# One-third inductance rule for an edge-fed embedded capacitor: limits and scaling

A parallel-plate capacitor in a package substrate has length $l$, width $w$ and plate spacing $d$. It is fed uniformly along one edge of width $w$, and the opposite edge is open. At low frequency its impedance is

$$Z\simeq\frac{1}{j\omega C}+\frac{j\omega L}{3},\qquad C=\frac{\varepsilon_0\varepsilon_r wl}{d},\qquad L=\frac{\mu_0 dl}{w}.$$

The first series resonance of the full model occurs when $l$ is a quarter wavelength in the film.

**Premises and conventions.** The plates conduct perfectly. The film is lossless and nonmagnetic, with a frequency-independent $\varepsilon_r$. Fields are confined between the plates and uniform across $w$ and $d$; no current crosses the open edge. Time dependence is $e^{j\omega t}$, and $Z=jX$, so a negative reactance $X$ is capacitive.

## Dimensional analysis

Under these premises the plates form a transmission line with inductance $L/l$ and capacitance $C/l$ per unit length. The impedance depends on these two quantities, on $\omega$ and on $l$. Five quantities, including $Z$, involve three independent units (ohm, second, metre), so two dimensionless groups remain:

$$\frac{Z}{Z_0},\quad Z_0=\sqrt{\frac LC}=\frac dw\sqrt{\frac{\mu_0}{\varepsilon_0\varepsilon_r}},\qquad \theta=\omega\sqrt{LC}=\omega l\sqrt{\mu_0\varepsilon_0\varepsilon_r}.$$

The width and spacing cancel from $\theta$. They set the impedance scale but leave the resonance frequencies unchanged.

## The function that joins the regimes

Let $s=x/l$ run from the feed at 0 to the open edge at 1. The line equations are

$$\frac{dV}{ds}=-j\omega L\,I,\qquad \frac{dI}{ds}=-j\omega C\,V.$$

With $I(1)=0$ their solution is

$$V=V_0\frac{\cos[\theta(1-s)]}{\cos\theta},\qquad I=\frac{jV_0}{Z_0}\frac{\sin[\theta(1-s)]}{\cos\theta}.$$

The ratio at $s=0$ gives

$$Z=-jZ_0\cot\theta .$$

## Small regime: where the one-third comes from

For small $\theta$ the voltage is nearly uniform, so each strip of plate draws the same current. The current therefore falls linearly, $I(s)=I_0(1-s)$. The voltage drop from the feed to $s$ is

$$V(0)-V(s)=j\omega L I_0\left(s-\frac{s^2}{2}\right).$$

Its average over the plate is $j\omega LI_0(1/2-1/6)=j\omega LI_0/3$. Integrating the current equation gives $I_0=j\omega C\bar V$, where $\bar V$ is the average plate voltage. Adding the average drop to $\bar V$ yields the stated impedance.

The expansion of the cotangent supplies the next correction:

$$X=-\frac{1}{\omega C}+\frac{\omega L}{3}+\frac{\omega^3L^2C}{45}+O(\theta^5)Z_0 .$$

The inductive term divided by the magnitude of the capacitive term is $\theta^2/3$. The cubic term divided by the inductive term is $\theta^2/15$.

The powers below follow by inserting $L$ and $C$. Each row varies one parameter and holds the others fixed.

| Parameter | Capacitive term | Inductive term | Cubic term | Quarter-wave crossover |
|---|---|---|---|---|
| $\omega$ | $\omega^{-1}$ | $\omega$ | $\omega^3$ | $\pi/(2l\sqrt{\mu_0\varepsilon_0\varepsilon_r})$ |
| $l$ | $l^{-1}$ | $l$ | $l^3$ | $\pi/(2\omega\sqrt{\mu_0\varepsilon_0\varepsilon_r})$ |
| $\varepsilon_r$ | $\varepsilon_r^{-1}$ | $\varepsilon_r^0$ | $\varepsilon_r$ | $[\pi/(2\omega l)]^2/(\mu_0\varepsilon_0)$ |
| $d$ | $d$ | $d$ | $d$ | none |
| $w$ | $w^{-1}$ | $w^{-1}$ | $w^{-1}$ | none |

For $d$ and $w$, the small and large regimes within the premises share one law, $Z\propto d/w$, with no correction that changes its power.

At fixed plate area $A=wl$, $C$ stays fixed while $L=\mu_0dl^2/A$. Halving the length and doubling the width therefore divides the low-frequency inductance by four and doubles the resonance frequency.

## Crossover: the first series resonance

The first positive zero of $\cot\theta$ is $\theta=\pi/2$. Since $\theta=2\pi l/\lambda$, with $\lambda$ the wavelength in the film, this means $l=\lambda/4$ and

$$f_q=\frac{1}{4\sqrt{LC}}=\frac{1}{4l\sqrt{\mu_0\varepsilon_0\varepsilon_r}} .$$

The two-term impedance instead vanishes at $\theta=\sqrt3$. Its estimate is higher than $f_q$ by the factor $2\sqrt3/\pi=$ 1.103. Keeping the cubic term gives $\theta^4+15\theta^2-45=0$, hence

$$\theta^2=\frac{9\sqrt5-15}{2}.$$

This lowers the factor to 1.019.

To see what changes, keep the static $C$ and put the remaining reactance into an effective inductance $L_e$:

$$X=-\frac1{\omega C}+\omega L_e,\qquad L_e=L\,\frac{1-\theta\cot\theta}{\theta^2}=\frac L3\left(1+\frac{\theta^2}{15}+\cdots\right).$$

At quarter-wave length $L_e=4L/\pi^2$, which is 1.216 times $L/3$. For a small permitted fractional rise $p$ above $L/3$, the leading limit is $\theta\simeq\sqrt{15p}$.

The scaled reactance $X/Z_0$ is plotted against $\theta$ for the full model and for its two-term and three-term expansions; in these variables no other parameter remains to be fixed. The three curves merge at small $\theta$, but the full reactance crosses zero first, at $\theta=\pi/2$, followed closely by the three-term result and then by the two-term one. Beyond the crossover the full curve climbs increasingly far above both expansions.

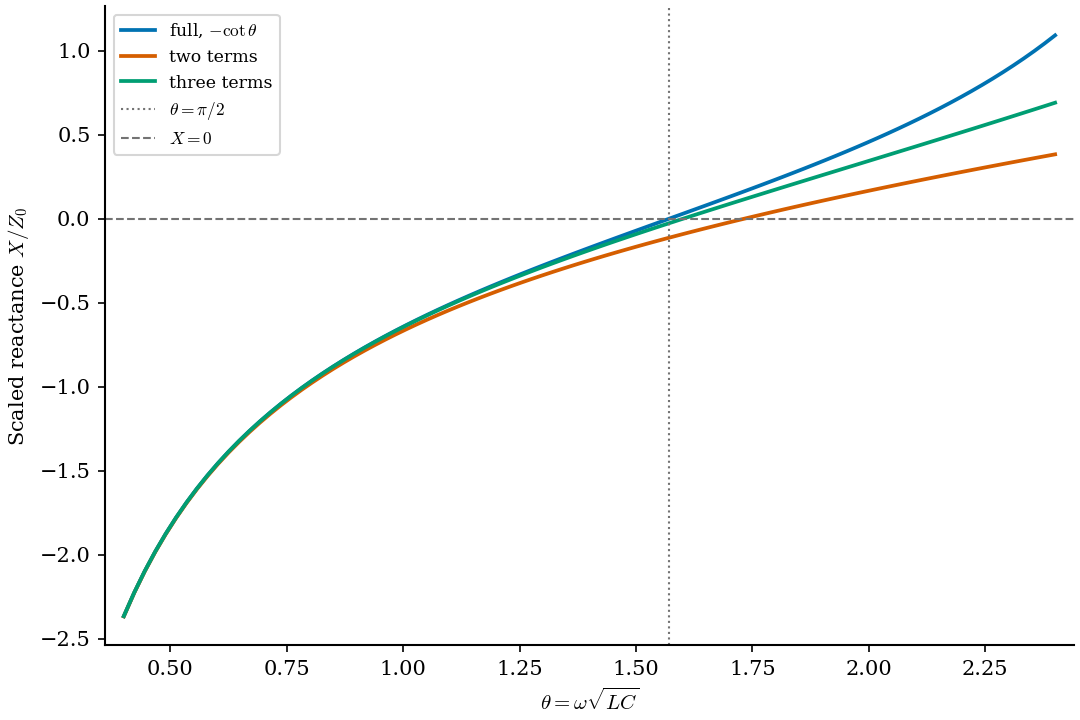

## Large regime: repeated resonances

As $\theta$ grows, $\cot\theta$ has no limit. The large regime is described by expansions about its zeros and poles.

**Series resonances.** Set $\theta=(m+1/2)\pi+\delta$, with $m=0,1,2,\ldots$. Then

$$X=Z_0\tan\delta=Z_0\left(\delta+\frac{\delta^3}{3}+\cdots\right).$$

The resonance frequencies are $(2m+1)f_q$. At each one $dX/d\omega=Z_0\sqrt{LC}=L$. A series circuit with elements $L_s$ and $C_s$ has slope $2L_s$ at its resonance, so matching slope and frequency gives

$$L_s=\frac L2,\qquad C_s=\frac{8C}{(2m+1)^2\pi^2}.$$

Thus $L/3$ belongs to the low-frequency expansion, and $L/2$ to a circuit matched at resonance.

**Parallel resonances.** Set $\theta=n\pi+\delta$, with $n=1,2,\ldots$. Then

$$X=-Z_0\left(\frac1\delta-\frac\delta3+\cdots\right),$$

and the impedance diverges at $\delta=0$. Between the quarter-wave and half-wave lengths the input is inductive.

Raising $\omega$ or $l$ moves along this pattern at fixed $Z_0$. Raising $\varepsilon_r$ moves along it as $\theta\propto\varepsilon_r^{1/2}$ and also shrinks the scale as $Z_0\propto\varepsilon_r^{-1/2}$.

## Numbers for a 10 mm capacitor

The model capacitor has length 10 mm and an epoxy–barium titanate film 12 µm thick. Its assumed width is 10 mm and its assumed relative permittivity is 20. The results below belong to this model.

| Quantity | Value |
|---|---|
| Capacitance $C$ | 1.48 nF |
| Full inductance $L$ | 15.1 pH |
| Low-frequency inductance $L/3$ | 5.03 pH |
| Impedance scale $Z_0$ | 101 mΩ |
| Quarter-wave resonance $f_q$ | 1.676 GHz |
| Two-term resonance estimate | 1.848 GHz |
| Three-term resonance estimate | 1.708 GHz |

The reactances at four frequencies show the successive corrections:

| Frequency (GHz) | $\theta$ | Two terms (mΩ) | Three terms (mΩ) | $-Z_0\cot\theta$ (mΩ) |
|---|---|---|---|---|
| 0.1 | 0.0937 | −1075.3 | −1075.3 | −1075.3 |
| 0.5 | 0.469 | −199.91 | −199.68 | −199.67 |
| 1 | 0.937 | −76.27 | −74.42 | −74.25 |
| 1.5 | 1.41 | −24.53 | −18.28 | −16.82 |

For a permitted rise of 5 % in $L_e$ above $L/3$, the leading formula gives a frequency limit of 0.924 GHz. Solving the full expression for $L_e$ gives the lower limit 0.893 GHz.

At 1 GHz, the crossover can also be expressed as a length or a permittivity. With the other parameters fixed, quarter-wave resonance requires $l=$ 16.8 mm or $\varepsilon_r=$ 56.2. Changing $d$ or $w$ rescales every reactance in the table by the same factor and leaves all three resonance frequencies in place.